# The RPA dielectric function from the self-consistent field

### 1. On the premises

The dielectric function of the electron gas in the random-phase approximation (RPA) follows from four premises.

- **P1, the system.** Nonrelativistic electrons of mass $m$, charge $-e$ and mean density $n$ fill a periodic box of volume $V$. A rigid, uniform background carries the charge density $+en$.
- **P2, the self-consistent field.** Each electron moves independently under the spin-independent Hamiltonian $h=p^2/2m+U(\mathbf r,t)$. The total potential is $U=U^{\rm ext}+U^{\rm ind}$, where $U^{\rm ext}$ is imposed from outside and $U^{\rm ind}$ follows from Poisson's equation for the mean charge density of electrons and background. There is no exchange, correlation or collision term.
- **P3, the initial state.** In the remote past the gas is uniform and in equilibrium, with the same Fermi–Dirac occupations for both spin directions.
- **P4, linear response.** All changes are kept to first order in $U^{\rm ext}$.

The derivation has two halves. Quantum mechanics gives the density that a given total potential produces, and electrostatics gives the potential that a given density produces. Requiring both at once fixes the dielectric function.

### 2. On signs, amplitudes and limits

Units are SI, and $e>0$. Every "potential" $U$ is the potential energy of an electron, $U=-e\phi$, with $\phi$ the electrostatic potential. Electrons are therefore pushed away from regions of large $U$.

By P4 responses add, so it suffices to treat one wave:

$$U^{\rm ext}(\mathbf r,t)=U^{\rm ext}_{\mathbf q}\,e^{i\mathbf q\cdot\mathbf r-izt/\hbar}+\text{c.c.},\qquad z=\hbar(\omega+i\eta).\tag{1}$$

Here $\mathbf q\neq0$ is a wave vector allowed by the box, $\omega$ is real, $\eta>0$, and c.c. is the complex conjugate. Since $e^{-izt/\hbar}=e^{-i\omega t}e^{\eta t}$, the perturbation vanishes in the remote past, as P3 requires.

The amplitudes $U_{\mathbf q}$, $U^{\rm ind}_{\mathbf q}$ and $\delta n_{\mathbf q}$ of the total potential, the induced potential and the density change are defined in the same way. A real amplitude describes a cosine of twice that height, and the factor 2 cancels from every ratio of amplitudes. At the end, $V\to\infty$ is taken first, at fixed $n$, and $\eta\to0^+$ second. The notation $+i0$ stands for this order of limits.

### 3. Why charged electrons may start in plane waves

The unperturbed state must itself be self-consistent. Try the states

$$\langle\mathbf r|\mathbf k\rangle=\frac{e^{i\mathbf k\cdot\mathbf r}}{\sqrt V},\qquad E_{\mathbf k}=\frac{\hbar^2k^2}{2m},$$

with occupations $f_{\mathbf k}=f(E_{\mathbf k})$, where $f$ is the Fermi–Dirac function. Each has a uniform probability density, so the electron density is uniform:

$$n=\frac2V\sum_{\mathbf k}f_{\mathbf k}.\tag{2}$$

Its charge cancels that of the background at every point. The induced potential is then a constant, chosen to be zero, and the Hamiltonian is $h_0=p^2/2m$. The plane waves are its eigenstates, which confirms the trial.

The same cancellation removes $\mathbf q=0$ from the problem. The electron number is conserved, so the density change has zero spatial mean and the box stays neutral.

### 4. Why the occupations stay fixed while the density moves

Let $|\psi_{\mathbf k}(t)\rangle$ be the state that evolves from $|\mathbf k\rangle$ under $h$. P2 contains no collisions that could move an electron from one such state to another, so each keeps its weight $f_{\mathbf k}$. The one-particle density operator for one spin direction is

$$\rho(t)=\sum_{\mathbf k}f_{\mathbf k}\,|\psi_{\mathbf k}(t)\rangle\langle\psi_{\mathbf k}(t)|.$$

Differentiate, using $i\hbar\,\partial_t|\psi\rangle=h|\psi\rangle$ for the ket and its adjoint for the bra. The two terms are $h\rho$ and $-\rho h$, so

$$i\hbar\,\frac{\partial\rho}{\partial t}=[h,\rho],\qquad n(\mathbf r,t)=2\,\langle\mathbf r|\rho|\mathbf r\rangle.\tag{3}$$

The factor 2 counts spin. The density changes because the wave functions are deformed. Equation (3) is nonlinear in $\rho$, because $h$ contains $U^{\rm ind}$, which depends on the density.

### 5. Which term is dropped, and which is not

Write $\rho=\rho_0+\delta\rho$, with $\rho_0|\mathbf k\rangle=f_{\mathbf k}|\mathbf k\rangle$. Since $[h_0,\rho_0]=0$, equation (3) becomes

$$i\hbar\,\frac{\partial\,\delta\rho}{\partial t}=[h_0,\delta\rho]+[U,\rho_0]+[U,\delta\rho].$$

Both $U$ and $\delta\rho$ are of first order in $U^{\rm ext}$, so the last commutator is of second order and P4 removes it. The induced potential stays inside $[U,\rho_0]$: it is proportional to $\delta\rho$ and hence of the same order as $U^{\rm ext}$. The expansion is in the strength of the probe, and no expansion in $e^2$ is made.

The operators $h_0$ and $\rho_0$ are diagonal in plane waves, so the two remaining commutators have the elements

$$\langle\mathbf k'|[h_0,\delta\rho]|\mathbf k\rangle=(E_{\mathbf k'}-E_{\mathbf k})\,\delta\rho_{\mathbf k'\mathbf k},$$

$$\langle\mathbf k'|[U,\rho_0]|\mathbf k\rangle=(f_{\mathbf k}-f_{\mathbf k'})\,U_{\mathbf k'\mathbf k}.$$

The order of the indices is opposite in the two differences because the diagonal operator stands first in one commutator and second in the other.

Both expressions involve a single transfer $\mathbf k'-\mathbf k$. The dropped term, with elements $\sum_{\mathbf p}(U_{\mathbf k'\mathbf p}\,\delta\rho_{\mathbf p\mathbf k}-\delta\rho_{\mathbf k'\mathbf p}\,U_{\mathbf p\mathbf k})$, is the one that couples different transfers. Without it the equations are linear, have time-independent coefficients and treat each wave vector separately. We therefore seek a total potential of the form (1), with an amplitude $U_{\mathbf q}$ still to be found.

Its element between $\langle\mathbf k+\mathbf q|$ and $|\mathbf k\rangle$ is $U_{\mathbf q}e^{-izt/\hbar}$, because the volume integral cancels the normalisation $1/V$ and the conjugate wave integrates to zero. With the abbreviations

$$\Delta_{\mathbf k}=E_{\mathbf k+\mathbf q}-E_{\mathbf k},\qquad g_{\mathbf k}=f_{\mathbf k}-f_{\mathbf k+\mathbf q},$$

the equation of motion reads

$$\left(i\hbar\frac{d}{dt}-\Delta_{\mathbf k}\right)\delta\rho_{\mathbf k+\mathbf q,\mathbf k}=g_{\mathbf k}\,U_{\mathbf q}\,e^{-izt/\hbar}.\tag{4}$$

### 6. Where the $+i0$ comes from

The homogeneous solution of (4) is proportional to $e^{-i\Delta_{\mathbf k}t/\hbar}$. Its modulus is constant, so it cannot vanish in the remote past, and P3 excludes it. Multiply (4) by the integrating factor $e^{i\Delta_{\mathbf k}t/\hbar}$, integrate from $-\infty$ to $t$, and call the delay between cause and effect $\tau$:

$$\delta\rho_{\mathbf k+\mathbf q,\mathbf k}(t)=\frac{g_{\mathbf k}U_{\mathbf q}}{i\hbar}\,e^{-izt/\hbar}\int_0^\infty d\tau\;e^{i(z-\Delta_{\mathbf k})\tau/\hbar}.$$

The integrand decays as $e^{-\eta\tau}$, and the integral equals $i\hbar/(z-\Delta_{\mathbf k})$. Hence

$$\delta\rho_{\mathbf k+\mathbf q,\mathbf k}(t)=\frac{g_{\mathbf k}}{z-\Delta_{\mathbf k}}\,U_{\mathbf q}\,e^{-izt/\hbar}.\tag{5}$$

The positive imaginary part of the denominator thus expresses causality: the response collects contributions from earlier times, $\tau\ge0$, and that integral converges for $\eta>0$.

### 7. From matrix elements to the density

Insert two complete sets of plane waves into the density in (3):

$$\delta n(\mathbf r,t)=\frac2V\sum_{\mathbf k',\mathbf k}e^{i(\mathbf k'-\mathbf k)\cdot\mathbf r}\,\delta\rho_{\mathbf k'\mathbf k}(t).$$

The terms with $\mathbf k'=\mathbf k+\mathbf q$ vary as $e^{i\mathbf q\cdot\mathbf r}$. Those with $\mathbf k'=\mathbf k-\mathbf q$ supply the complex conjugate, because $\delta\rho$ is Hermitian. Substituting (5) and letting $\hbar\eta$ become the infinitesimal gives

$$\delta n_{\mathbf q}=\chi_0(q,\omega)\,U_{\mathbf q},\tag{6}$$

$$\boxed{\chi_0(q,\omega)=\frac2V\sum_{\mathbf k}\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{\hbar\omega+E_{\mathbf k}-E_{\mathbf k+\mathbf q}+i0}}\tag{7}$$

This is the Lindhard function. Its dimension is that of a density divided by an energy. For $V\to\infty$ it depends on the magnitude of $\mathbf q$ and not on its direction, since $E_{\mathbf k}$ is isotropic. It contains no electric charge: the interaction enters (6) through the total potential that $\chi_0$ multiplies.

The exclusion principle needs no extra factor in (7). All states evolve under the same $h$ and remain orthonormal, so the eigenvalues of $\rho$ remain the $f_{\mathbf k}$, between 0 and 1. The blocking factors are in fact already present, because

$$f_{\mathbf k}-f_{\mathbf k+\mathbf q}=f_{\mathbf k}(1-f_{\mathbf k+\mathbf q})-f_{\mathbf k+\mathbf q}(1-f_{\mathbf k}).$$

The numerator is the weight of the transition $\mathbf k\to\mathbf k+\mathbf q$ minus that of the reverse transition, and the products of two occupations cancel.

### 8. Why the Coulomb factor is positive

The induced charge density is $-e\,\delta n$, so Poisson's equation is $\nabla^2\phi^{\rm ind}=e\,\delta n/\varepsilon_0$, with $\varepsilon_0$ the vacuum permittivity. Multiplying by $-e$ converts it to potential energy:

$$\nabla^2U^{\rm ind}=-\frac{e^2}{\varepsilon_0}\,\delta n.$$

On a plane wave $\nabla^2$ becomes $-q^2$, and so

$$U^{\rm ind}_{\mathbf q}=v_q\,\delta n_{\mathbf q},\qquad v_q=\frac{e^2}{\varepsilon_0q^2}.\tag{8}$$

The electron charge enters twice, once in the source and once in the particle that feels the field. A surplus of electrons therefore raises the energy of another electron. With the amplitudes defined as in (1), $v_q$ contains no factor $1/V$. Its dimension is energy times volume, which makes $v_q\chi_0$ a pure number.

### 9. Closing the loop

Insert (6) into (8), and the result into $U=U^{\rm ext}+U^{\rm ind}$:

$$U_{\mathbf q}=U^{\rm ext}_{\mathbf q}+v_q\chi_0\,U_{\mathbf q}.\tag{9}$$

The unknown appears on both sides, which is the condition of self-consistency. Define the dielectric function as the ratio of external to total potential, $\varepsilon=U^{\rm ext}_{\mathbf q}/U_{\mathbf q}$. Collecting the terms in $U_{\mathbf q}$ gives

$$\boxed{\varepsilon(q,\omega)=1-v_q\,\chi_0(q,\omega)}\tag{10}$$

Define the density response $\chi$ by reference to the external potential, $\delta n_{\mathbf q}=\chi\,U^{\rm ext}_{\mathbf q}$. The same density change equals $\chi_0U_{\mathbf q}=\chi_0U^{\rm ext}_{\mathbf q}/\varepsilon$, so

$$\boxed{\chi(q,\omega)=\frac{\chi_0}{\varepsilon}=\frac{\chi_0}{1-v_q\chi_0}}\tag{11}$$

The functions $\chi_0$ and $\chi$ describe one density change, referred to two different potentials. Using $\chi$ in (8) gives $U_{\mathbf q}=(1+v_q\chi)\,U^{\rm ext}_{\mathbf q}$, that is,

$$\frac1\varepsilon=1+v_q\chi.\tag{12}$$

Equations (7) and (10)–(12) hold under P1–P4 for $q\neq0$, at any frequency and temperature.

### 10. Why this ratio is the dielectric function of electrostatics

The total electric field is $\boldsymbol{\mathcal E}=-\nabla\phi=\nabla U/e$. The longitudinal displacement field is defined by $\nabla\cdot\mathbf D=Q^{\rm ext}$, where $Q^{\rm ext}$ is the external charge density that produces $U^{\rm ext}$. Thus $\mathbf D=\varepsilon_0\nabla U^{\rm ext}/e$. For one wave both gradients become $i\mathbf q$, and

$$\mathbf D_{\mathbf q}=\varepsilon_0\,\varepsilon(q,\omega)\,\boldsymbol{\mathcal E}_{\mathbf q}.$$

So $\varepsilon$ is the longitudinal relative permittivity. Each potential is related to its source by the same Poisson factor, so the total charge density is $Q^{\rm ext}_{\mathbf q}/\varepsilon$. The electrons cancel the fraction $1-1/\varepsilon$ of the external charge.

### 11. Why one may divide by $\varepsilon$

Keep $\eta$ finite and relabel the sum in (7) by $\mathbf k\to-\mathbf k-\mathbf q$. Since $E_{-\mathbf k}=E_{\mathbf k}$, this exchanges $E_{\mathbf k}$ with $E_{\mathbf k+\mathbf q}$ and reverses the signs of both $g_{\mathbf k}$ and $\Delta_{\mathbf k}$. The summand $g_{\mathbf k}/(z-\Delta_{\mathbf k})$ turns into $-g_{\mathbf k}/(z+\Delta_{\mathbf k})$. Averaging the two versions gives the first form below:

$$\chi_0=\frac2V\sum_{\mathbf k}\frac{g_{\mathbf k}\Delta_{\mathbf k}}{z^2-\Delta_{\mathbf k}^2}=\frac4V\sum_{\mathbf k}\frac{f_{\mathbf k}\Delta_{\mathbf k}}{z^2-\Delta_{\mathbf k}^2}.\tag{13}$$

The second follows by applying the same relabelling to the part containing $-f_{\mathbf k+\mathbf q}$, which then equals the part containing $f_{\mathbf k}$.

The occupation does not increase with energy, so $g_{\mathbf k}\Delta_{\mathbf k}\ge0$ for every $\mathbf k$. Some of these products are positive, because the occupation falls to zero along the sequence $\mathbf k,\mathbf k+\mathbf q,\mathbf k+2\mathbf q,\dots$ that starts from an occupied state. With $\operatorname{Im}z^2=2\hbar^2\omega\eta$, the first form gives

$$\operatorname{Im}\chi_0=-2\hbar^2\omega\eta\;\frac2V\sum_{\mathbf k}\frac{g_{\mathbf k}\Delta_{\mathbf k}}{|z^2-\Delta_{\mathbf k}^2|^2}.\tag{14}$$

For $\omega\neq0$ this is nonzero, so $\varepsilon$ has a nonzero imaginary part. For $\omega=0$ every denominator in (13) is negative, so $\chi_0<0$ and $\varepsilon>1$. Hence $\varepsilon$ has no zero for $\eta>0$, and (9) has a unique solution. Setting $U^{\rm ext}_{\mathbf q}=0$ shows further that no density wave grows exponentially without a drive.

### 12. A check on the sign: the gas absorbs energy

The external potential does work on the gas at the rate $\int n(\mathbf r,t)\,\partial_tU^{\rm ext}\,d^3r$. In this integral the products of a wave with its own conjugate survive, and the others vanish. For $\eta\to0^+$ the power per volume is

$$P=(i\omega\chi-i\omega\chi^*)\,|U^{\rm ext}_{\mathbf q}|^2=-2\omega\operatorname{Im}\chi\;|U^{\rm ext}_{\mathbf q}|^2.$$

Multiplying the numerator and denominator of (11) by $\varepsilon^*$ gives $\operatorname{Im}\chi=\operatorname{Im}\chi_0/|\varepsilon|^2$. By (14), $\omega\operatorname{Im}\chi_0\le0$, and therefore $P\ge0$. The sign of $i0$ fixed by causality makes the equilibrium gas take energy from the probe.

### 13. Why the equation is solved and not iterated

One could start from $U^{(0)}=U^{\rm ext}_{\mathbf q}$, compute the induced potential, add it, and repeat: $U^{(j+1)}=U^{\rm ext}_{\mathbf q}+v_q\chi_0U^{(j)}$. After $j$ rounds this gives a geometric sum,

$$U^{(j)}=U^{\rm ext}_{\mathbf q}\sum_{l=0}^{j}(v_q\chi_0)^l=\frac{U^{\rm ext}_{\mathbf q}}{\varepsilon}\left[1-(v_q\chi_0)^{j+1}\right].\tag{15}$$

The iteration converges for $|v_q\chi_0|<1$ and diverges for $|v_q\chi_0|>1$. Equation (10) was obtained by solving the linear equation (9) directly, so it carries no such restriction.

### 14. How the plasmon is contained in the result

From here on the temperature is zero. The occupied states fill a sphere of radius $k_F$, and (2) gives $n=k_F^3/3\pi^2$. Write $E_F=\hbar^2k_F^2/2m$ and $v_F=\hbar k_F/m$.

Without a drive, (9) reads $\varepsilon\,U_{\mathbf q}=0$. A free oscillation, the plasmon, is therefore possible at a real frequency where $\varepsilon$ vanishes. To find it, write $\Delta_{\mathbf k}=E_{\mathbf q}+\hbar^2qk_\parallel/m$, with $k_\parallel$ the component along $\mathbf q$. For $\hbar\omega>\hbar v_Fq+E_{\mathbf q}$, every occupied state has $|\Delta_{\mathbf k}|<\hbar\omega$. We may then set $\eta=0$ and expand the second form of (13):

$$\chi_0=2n\left[\frac{\langle\Delta\rangle}{(\hbar\omega)^2}+\frac{\langle\Delta^3\rangle}{(\hbar\omega)^4}+\dots\right].$$

The brackets denote averages over the Fermi sphere. Odd powers of $k_\parallel$ average to zero and $\langle k_\parallel^2\rangle=k_F^2/5$, so

$$\langle\Delta\rangle=E_{\mathbf q},\qquad\langle\Delta^3\rangle=E_{\mathbf q}^3+\tfrac35E_{\mathbf q}(\hbar v_Fq)^2.$$

The leading term of $\chi_0$ is $nq^2/m\omega^2$, and its $q^2$ cancels the $1/q^2$ of $v_q$. At fixed $\omega$,

$$\varepsilon=1-\frac{\omega_p^2}{\omega^2}\left[1+\frac35\frac{v_F^2q^2}{\omega^2}+O(q^4)\right],\qquad\omega_p^2=\frac{ne^2}{\varepsilon_0m}.$$

Setting $\varepsilon=0$ and replacing $\omega^2$ by $\omega_p^2$ in the correction gives $\omega^2=\omega_p^2+\tfrac35v_F^2q^2+O(q^4)$. This frequency stays finite as $q\to0$, so it satisfies the condition for the expansion at small $q$.

### 15. The static integral in full

At $\omega=0$ the second form of (13) is

$$\chi_0(q,0)=-\frac4V\sum_{\mathbf k}f_{\mathbf k}\,\frac{\Delta_{\mathbf k}}{\Delta_{\mathbf k}^2+\hbar^2\eta^2}.$$

For $V\to\infty$, replace $V^{-1}\sum_{\mathbf k}$ by $\int d^3k/(2\pi)^3$. As $\eta\to0^+$, the fraction becomes the principal value $\mathcal P$ of $1/\Delta_{\mathbf k}$, so the treatment of the pole is fixed by the switching in (1). With $\mu$ the cosine of the angle between $\mathbf k$ and $\mathbf q$, we have $d^3k=2\pi k^2\,dk\,d\mu$ and

$$\chi_0(q,0)=-\frac{2m}{\pi^2\hbar^2}\int_0^{k_F}k^2\,dk\;\mathcal P\!\int_{-1}^{1}\frac{d\mu}{q^2+2kq\mu}.$$

The angular integral equals $(2kq)^{-1}\ln|(q+2k)/(q-2k)|$. Put $y=k/k_F$ and $x=q/2k_F$. Then

$$\chi_0(q,0)=-\frac{N_0}{2x}\int_0^1y\,\ln\left|\frac{y+x}{y-x}\right|dy,\qquad N_0=\frac{mk_F}{\pi^2\hbar^2}=\frac{3n}{2E_F}.$$

Here $N_0=dn/dE_F$ is the density of states at the Fermi energy, per volume and for both spins.

Integrate by parts, choosing $(y^2-x^2)/2$ as the antiderivative of $y$. The logarithm has the derivative $-2x/(y^2-x^2)$, so the remaining integrand is a constant, and the full antiderivative is

$$G(y)=\frac{y^2-x^2}{2}\,\ln\left|\frac{y+x}{y-x}\right|+xy.$$

The prefactor vanishes at the logarithmic singularity, so $G$ is continuous through $y=x$. Since $G(0)=0$, the integral is $G(1)$, and

$$\chi_0(q,0)=-N_0L(x),\qquad L(x)=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|.\tag{16}$$

The integrand was positive, so $L>0$: electrons leave the regions where the total potential is high. With the Bohr radius $a_0=4\pi\varepsilon_0\hbar^2/me^2$, equation (10) becomes

$$\varepsilon(q,0)=1+\frac{q_{\rm TF}^2}{q^2}\,L\!\left(\frac{q}{2k_F}\right),\qquad q_{\rm TF}^2=\frac{e^2N_0}{\varepsilon_0}=\frac{4k_F}{\pi a_0}.\tag{17}$$

This defines the Thomas–Fermi wave number $q_{\rm TF}$.

For small $x$ the logarithm is $2x+2x^3/3+\dots$, which gives $L=1-x^2/3+\dots$. Thus $\chi_0(q,0)\to-N_0$ and $1/\varepsilon\to0$ as $q\to0$, and a static external charge of long wavelength is completely cancelled. At fixed $\omega\neq0$, by contrast, comment 14 gave $\chi_0\to0$. The limits $q\to0$ and $\omega\to0$ do not commute.

### 16. Illustration: the density of aluminium, $\omega=0$, $q=k_F$

Represent aluminium by the gas of P1 at zero temperature, with the given density parameter $r_s$ = 2.07 and with the mass assumed to be that of the free electron. The numbers below are those of this model. The definition $1/n=\tfrac{4\pi}{3}(r_sa_0)^3$ gives $k_Fa_0=(9\pi/4)^{1/3}/r_s$.

At $q=k_F$ the argument of $L$ is $x=1/2$. Equations (16) and (17) reduce to

$$L\!\left(\tfrac12\right)=\frac12+\frac38\ln3,\qquad\varepsilon(k_F,0)=1+\frac{4}{\pi k_Fa_0}\left(\frac12+\frac38\ln3\right).$$

| Quantity | Value |
|---|---|
| $n$ | 182 nm⁻³ |
| $k_F$ | 17.5 nm⁻¹ |
| $E_F$ | 11.7 eV |
| $N_0$ | 23.3 eV⁻¹ nm⁻³ |
| $v_q$ at $q=k_F$ | 0.0589 eV nm³ |
| $v_qN_0=q_{\rm TF}^2/k_F^2$ | 1.37 |
| $L(1/2)$ | 0.912 |
| $\chi_0=-N_0L$ | −21.2 eV⁻¹ nm⁻³ |
| $\varepsilon=1-v_q\chi_0$ | 2.25 |
| $\chi=\chi_0/\varepsilon$ | −9.43 eV⁻¹ nm⁻³ |

Apply the static potential $U_0\cos(\mathbf q\cdot\mathbf r)$ with $U_0$ = 100 meV. The density change is a cosine with the coefficient $\chi U_0$ = −0.943 nm⁻³, whose magnitude is 0.52 % of $n$. By (8), it induces a potential with the coefficient $v_q\chi U_0$ = −55.6 meV. Adding this to $U_0$ leaves a total of 44.4 meV, which equals $U_0/\varepsilon$. The electrons cancel 55.6 % of the external charge.

Here $v_q\chi_0$ = −1.25, whose magnitude exceeds 1. The iteration (15) therefore diverges: its first three rounds give $U^{(j)}/U^{\rm ext}_{\mathbf q}$ = −0.252, 1.32 and −0.648, each overshooting further than the last. The self-consistent equation (9) has the finite solution $U_{\mathbf q}/U^{\rm ext}_{\mathbf q}=1/\varepsilon$ = 0.444.

Screening is complete at long wavelengths and fades at short ones, as the plot of the surviving fraction $U_{\mathbf q}/U^{\rm ext}_{\mathbf q}=1/\varepsilon(q,0)$ against $q/k_F$ shows for $r_s$ = 2.07 at zero temperature. The Thomas–Fermi form, which sets $L=1$ in (17), agrees with the full result at small $q$ but screens too strongly at larger $q$. Wherever the RPA curve lies below the line $1/\varepsilon=1/2$, as it does at $q=k_F$, we have $|v_q\chi_0|>1$ and the iteration (15) diverges.

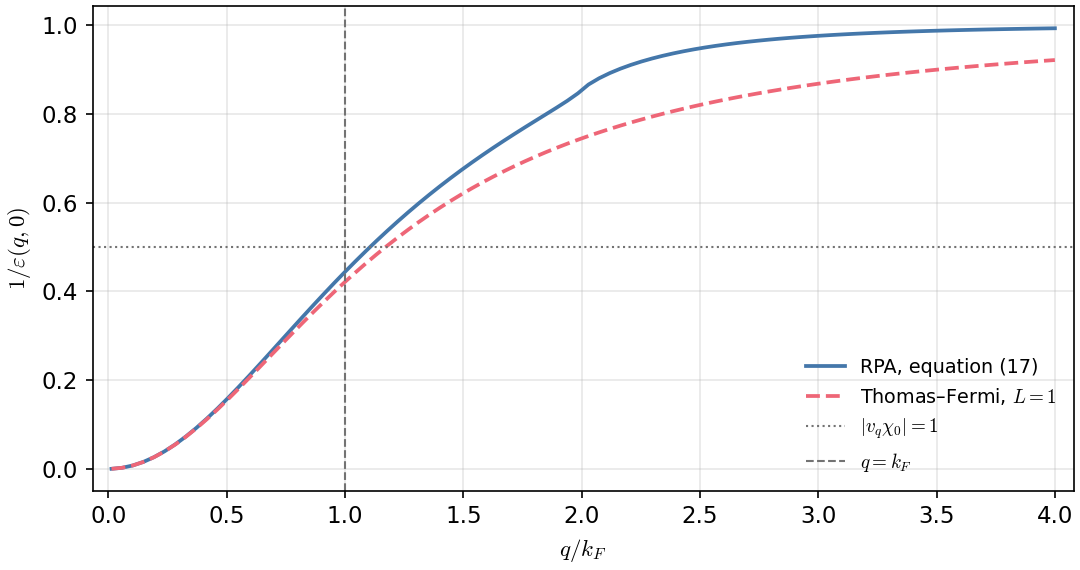

